\paragraph{What the cosine counts.}
A uniform, collimated ion beam erodes a target of atomic number density $n$. Let $J$ be the ion flux through a plane perpendicular to the beam, and $\theta$ the angle between the outward surface normal and the direction to the source, $0\le\theta<\pi/2$. The yield, in atoms per ion, is taken to be
\begin{equation}
Y(\theta)=Y_0(\cos\theta)^{-f}\exp\left[-s\left(\frac{1}{\cos\theta}-1\right)\right],\qquad f,s>0 .
\end{equation}
Shadowing, redeposition, erosion by reflected ions and surface diffusion are excluded. A unit area of surface intercepts $J\cos\theta$ ions per unit time, and each ejected atom removes a volume $1/n$. The surface therefore recedes along its normal at the speed
\begin{equation}
v(\theta)=\frac{J}{n}\,Y(\theta)\cos\theta,\qquad v_0=v(0)=\frac{JY_0}{n}.
\end{equation}
A plane that moves by $v\,dt$ along its normal moves by $v\,dt/\cos\theta$ along the beam. Depth measured along the beam thus grows at the rate $JY/n$, whereas a flat film of thickness $h$ clears in the time $h/v$.

\paragraph{One maximisation gives both angles.}
Put $x=1/\cos\theta$, which increases from 1 as $\theta$ increases. Both curves have the form
\begin{equation}
g_p(x)=x^p e^{-s(x-1)},\qquad \frac{d\ln g_p}{dx}=\frac{p}{x}-s,
\end{equation}
with $p=f$ for $Y/Y_0$ and $p=f-1$ for $v/v_0$. For $p\le s$ the derivative is negative at every $x>1$, so the greatest value lies at normal incidence. For $p>s$ it starts positive and changes sign once, at $x=p/s$. The yield and the speed therefore peak at
\begin{equation}\label{eq:angles}
\cos\theta_Y=\frac{s}{f}\quad(f>s),\qquad \cos\theta_v=\frac{s}{f-1}\quad(f>1+s).
\end{equation}
When both conditions hold, the second cosine is the larger, so $\theta_v<\theta_Y$. Substituting $x=p/s$ gives the peak height
\begin{equation}\label{eq:height}
G_p=\left(\frac{p}{s}\right)^{p}e^{s-p},
\end{equation}
so that $Y_{\max}=Y_0G_f$ and $v_{\max}=v_0G_{f-1}$.

\paragraph{The question.}
Let a model target stand for tungsten under 1 keV Xe$^+$, with the assumed parameters $f=1.9$ and $s=0.6$. All numbers below belong to this model. It has $\theta_Y=71.6^\circ$, $\theta_v=48.2^\circ$, $Y_{\max}/Y_0=2.44$ and $v_{\max}/v_0=1.07$. How do the two angles and the two peak heights respond when (a) $Y_0$, (b) $f$, (c) $s$, or (d) $f$ and $s$ together are raised by the fraction $\varepsilon=0.1$, with everything else fixed?

\paragraph{The signs, by reasoning.}
(a) $Y_0$ multiplies both curves uniformly. Neither angle moves, and both heights rise by the fraction $\varepsilon$.

(b) Raising $f$ multiplies both curves by $x^{\varepsilon f}$, which exceeds 1 at oblique incidence and grows with angle. Both peaks rise and move toward grazing incidence.

(c) Raising $s$ multiplies both curves by $e^{-\varepsilon s(x-1)}$, which decreases from 1 with angle. Both peaks fall and move toward the normal.

(d) Scaling both parameters turns $Y/Y_0$ into $(Y/Y_0)^{1+\varepsilon}$, so the yield peak rises without moving. The speed is multiplied by $(Y/Y_0)^{\varepsilon}$, which at $\theta_v$ exceeds 1 and is still growing. The speed peak therefore rises and moves toward $\theta_Y$.

\paragraph{The sizes, to first order.}
Differentiating $\cos\theta_p=s/p$, with angles in radians, and the logarithm of Eq.~\eqref{eq:height} gives
\begin{equation}\label{eq:response}
d\theta_p=\cot\theta_p\left(\frac{dp}{p}-\frac{ds}{s}\right),\qquad
d\ln G_p=\ln\frac{p}{s}\,dp-\left(\frac{p}{s}-1\right)ds .
\end{equation}
Since $\cot\theta_v>\cot\theta_Y$, the angle of fastest recession is the more sensitive one. In (c) it shifts $\cot\theta_v/\cot\theta_Y=2.69$ times as far as $\theta_Y$. In (b) the ratio gains a factor $f/(f-1)$ and becomes 5.67. In (d) the bracket vanishes for the yield and equals $\varepsilon/(f-1)$ for the speed. The heights rank the other way in (b) and (c): both coefficients in $d\ln G_p$ grow in magnitude with $p/s$, so $Y_{\max}$ responds more than $v_{\max}$.

\paragraph{The sizes, by calculation.}
All four changes preserve $f>1+s$. The table gives the finite changes from Eqs.~\eqref{eq:angles} and \eqref{eq:height}, with the first-order predictions of Eq.~\eqref{eq:response} in parentheses.

\begin{center}
\begin{tabular}{lcccc}
\hline
Raised & $\Delta\theta_Y$ (deg) & $\Delta\theta_v$ (deg) & $\Delta Y_{\max}$ (\%) & $\Delta v_{\max}$ (\%)\\
\hline
(a) $Y_0$ & $0$ & $0$ & $+10.0$ & $+10.0$\\
(b) $f$ & $+1.73$ ($+1.91$) & $+8.41$ ($+10.82$) & $+25.6$ ($+21.9$) & $+10.1$ ($+7.7$)\\
(c) $s$ & $-1.92$ ($-1.91$) & $-5.36$ ($-5.12$) & $-11.4$ ($-13.0$) & $-2.5$ ($-3.0$)\\
(d) $f,s$ & $0$ ($0$) & $+4.55$ ($+5.69$) & $+9.3$ ($+8.9$) & $+5.3$ ($+4.7$)\\
\hline
\end{tabular}
\end{center}

Each sign agrees with the reasoning. Row (d) shows that $\theta_Y$ does not determine $\theta_v$: the first fixes the ratio $s/f$, and the second needs $f$ as well.

\paragraph{A larger rise in $s$ removes one peak.}
By (c), both angles decrease as $s$ grows, and the smaller one reaches zero first. Write $s=(f-1)(1-\delta)$. Then $\cos\theta_v=1-\delta$, and $1-\cos\theta_v\simeq\theta_v^2/2$ gives
\begin{equation}
\theta_v\simeq\sqrt{2\delta}\qquad(\delta\to0^+).
\end{equation}
The oblique speed peak disappears at $s=f-1$, a rise of 50\% in the model. There the yield still peaks at $61.7^\circ$, with $Y_{\max}/Y_0=1.52$. For $f-1\le s<f$, a tilt can raise the yield although every tilt slows the normal recession.

The parameter $s$ is varied in the figure, which shows both peak angles for the model's $f=1.9$, to which the vertical lines refer, and for the raised value $f=2.09$; an angle of zero means that the greatest value lies at normal incidence. As $s$ grows, $\theta_v$ falls ever more steeply and reaches zero at $s=f-1$, while $\theta_Y$ survives until $s=f$. At the model value $s=0.6$, $\theta_v$ has both the steeper slope and the larger shift when $f$ is raised, as in rows (c) and (b) of the table.

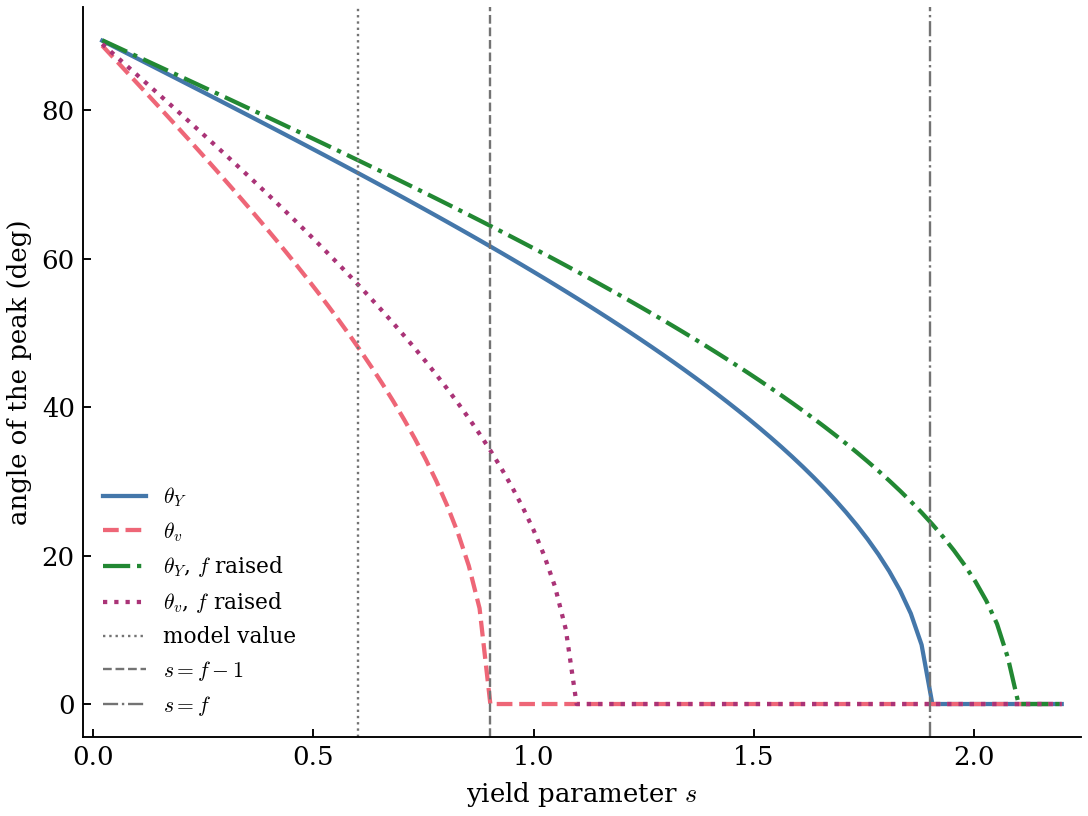

\paragraph{Changing the tilt instead.}
Restore the original parameters and turn a flat film from $\theta_v$ to $\theta_Y$. The yield climbs to its maximum while the speed leaves its own, so the first must rise and the second fall. From $v/v_0=(Y/Y_0)\cos\theta$,
\begin{equation}
\frac{Y(\theta_v)}{Y_0}=\frac{f-1}{s}\,G_{f-1},\qquad \frac{v(\theta_Y)}{v_0}=\frac{s}{f}\,G_f .
\end{equation}
The yield rises by 52.2\% and the speed falls by 27.9\%. Since $v(\theta_Y)/v_0=0.769$ is below 1, the model film clears more slowly at the angle of greatest yield than at normal incidence.